\paragraph{Where the half power comes from.}
Take pure diborane, of molar concentration $c$, as a single ideal-gas phase in a sealed, refrigerated vessel at fixed volume and temperature. Assume that $\mathrm{B_2H_6}\rightleftharpoons 2\,\mathrm{BH_3}$ stays in equilibrium, $[\mathrm{BH_3}]^2=Kc$, in the limit $K\ll c$. Let loss proceed through the irreversible, rate-limiting step $\mathrm{BH_3}+\mathrm{B_2H_6}\to\mathrm{B_3H_9}$, of rate $k_r[\mathrm{BH_3}]c$. Each event removes a fixed number $\nu$ of diborane molecules; counting boron gives $\nu=3/2$ if $\mathrm{B_3H_9}$ reacts no further. While products leave these premises intact,
\begin{equation}
\frac{dc}{dt}=-kc^{3/2},\qquad k=\nu k_r\sqrt{K}.
\end{equation}

\paragraph{The skipped integral.}
Separating variables gives $c^{-1/2}-c_0^{-1/2}=kt/2$. A fraction $f$ is lost when $c=(1-f)c_0$, at
\begin{equation}\label{life}
t_f=\frac{2g(f)}{k\sqrt{c_0}},\qquad g(f)=(1-f)^{-1/2}-1.
\end{equation}
Quartering $c_0$ doubles the life. With a diluent that leaves $k$ unchanged, $c_0=xp/RT$ for mole fraction $x$ and total pressure $p$, so $t_f\propto(xp)^{-1/2}$. Adding diluent at fixed $c_0$ gains nothing.

\paragraph{Reading the law backwards.}
These rounded data are made for the exercise, so the inferred parameters belong to the model. Three vessels are followed until an assay reads $f=0.020$, with independent standard errors $\sigma_f=0.001$. Temperatures, fills and times are taken as error-free. Find the order, the rate constants and the activation energy.

\begin{center}
\begin{tabular}{cccc}
Run & $T$ (K) & $c_0$ (mol/m$^3$) & $t$ (days)\\
\hline
A & 273 & 160 & 12.3\\
B & 273 & 40 & 25.1\\
C & 258 & 160 & 158
\end{tabular}
\end{center}

\paragraph{Small losses magnify assay errors.}
Errors are propagated to first order. If the true loss at the reading is $f+\delta f$, Eq.~\eqref{life} shifts $\ln t$ by $(g'/g)\,\delta f$. Each $\ln t$, and each $\ln k$ inferred from it, therefore has standard error
\begin{equation}
s=\frac{\sigma_f}{2(1-f)\left(1-\sqrt{1-f}\right)}=0.051,
\end{equation}
which approaches $\sigma_f/f$ for small $f$.

\paragraph{Test the order first.}
For $dc/dt=-kc^n$, substituting $c=c_0u$ shows that $t_f\propto c_0^{1-n}$ at fixed $f$. Hence
\begin{equation}
n=1+\frac{\ln(t_B/t_A)}{\ln(c_A/c_B)},\qquad
\sigma_n=\frac{\sqrt2\,s}{\ln(c_A/c_B)}.
\end{equation}
The result, $n=1.51\pm0.05$, lies within one standard error of $3/2$, which we adopt.

\paragraph{What the data determine.}
Equation~\eqref{life} gives $k=2g/(t\sqrt{c_0})$ for each run. At $T_1=273$ K the geometric mean of A and B is $k_1=1.50 \times 10^{-9}$; at $T_2=258$ K run C gives $k_2=1.18 \times 10^{-10}$, both in $\mathrm{m^{3/2}\,mol^{-1/2}\,s^{-1}}$. Their logarithms are independent, with variances $s^2/2$ and $s^2$. Assume $k\propto e^{-E/RT}$ and put $D=1/T_2-1/T_1$:
\begin{equation}
E=\frac{R}{D}\ln\frac{k_1}{k_2},\qquad
\sigma_E=\sqrt{\frac32}\,\frac{Rs}{D}.
\end{equation}
Thus $E=99.3\pm2.4$ kJ/mol. If $k_r\propto e^{-E_r/RT}$ and $K\propto e^{-\Delta U/RT}$, then $E=E_r+\Delta U/2$. These data cannot separate the barrier $E_r$ from the dissociation energy $\Delta U$, because they fix the product $\nu k_r\sqrt K$ alone.

\paragraph{The price of extrapolating.}
Since $E$ and $k_1$ share data, write the prediction at a storage temperature $T_*$ through the independent quantities:
\begin{equation}
\ln k_*=(1-\lambda)\ln k_1+\lambda\ln k_2,\qquad
\lambda=\frac{1/T_*-1/T_1}{D}.
\end{equation}
For a prescribed loss and fill, the life $t_*$ is proportional to $1/k_*$, so
\begin{equation}
\frac{\sigma_{t_*}}{t_*}=s\sqrt{\frac{(1-\lambda)^2}{2}+\lambda^2}.
\end{equation}
At $T_*=250$ K, $\lambda=1.58$, and the fill of run A reaches $f=0.020$ after $695\pm58$ days. The relative error, 8.3\%, exceeds the 5.1\% of one run, and the colder run C supplies 94\% of the variance.

The plot below shows this relative error against $T_*$ for the same three runs, with the parts $s|1-\lambda|/\sqrt2$ from $k_1$ and $s|\lambda|$ from $k_2$, which add in quadrature. The total is smallest between the measured temperatures, where it falls to $s/\sqrt3=2.9$\% at 268 K. Below $T_2=258$ K it exceeds the error of one run and rises steadily, staying close to the part from run C.

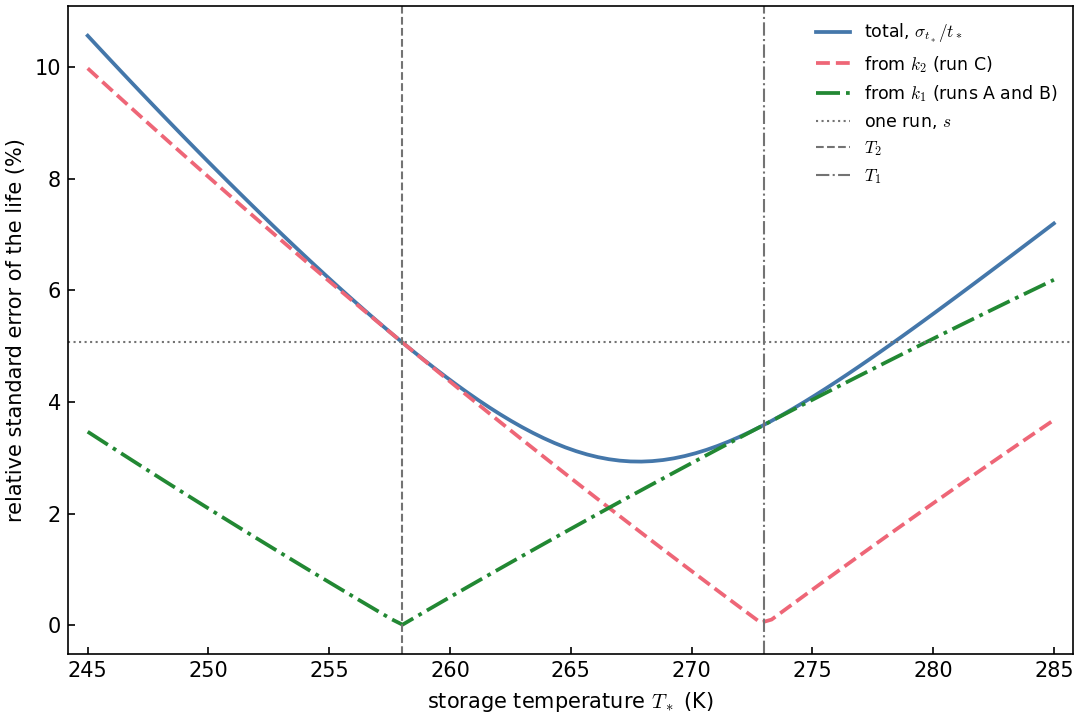

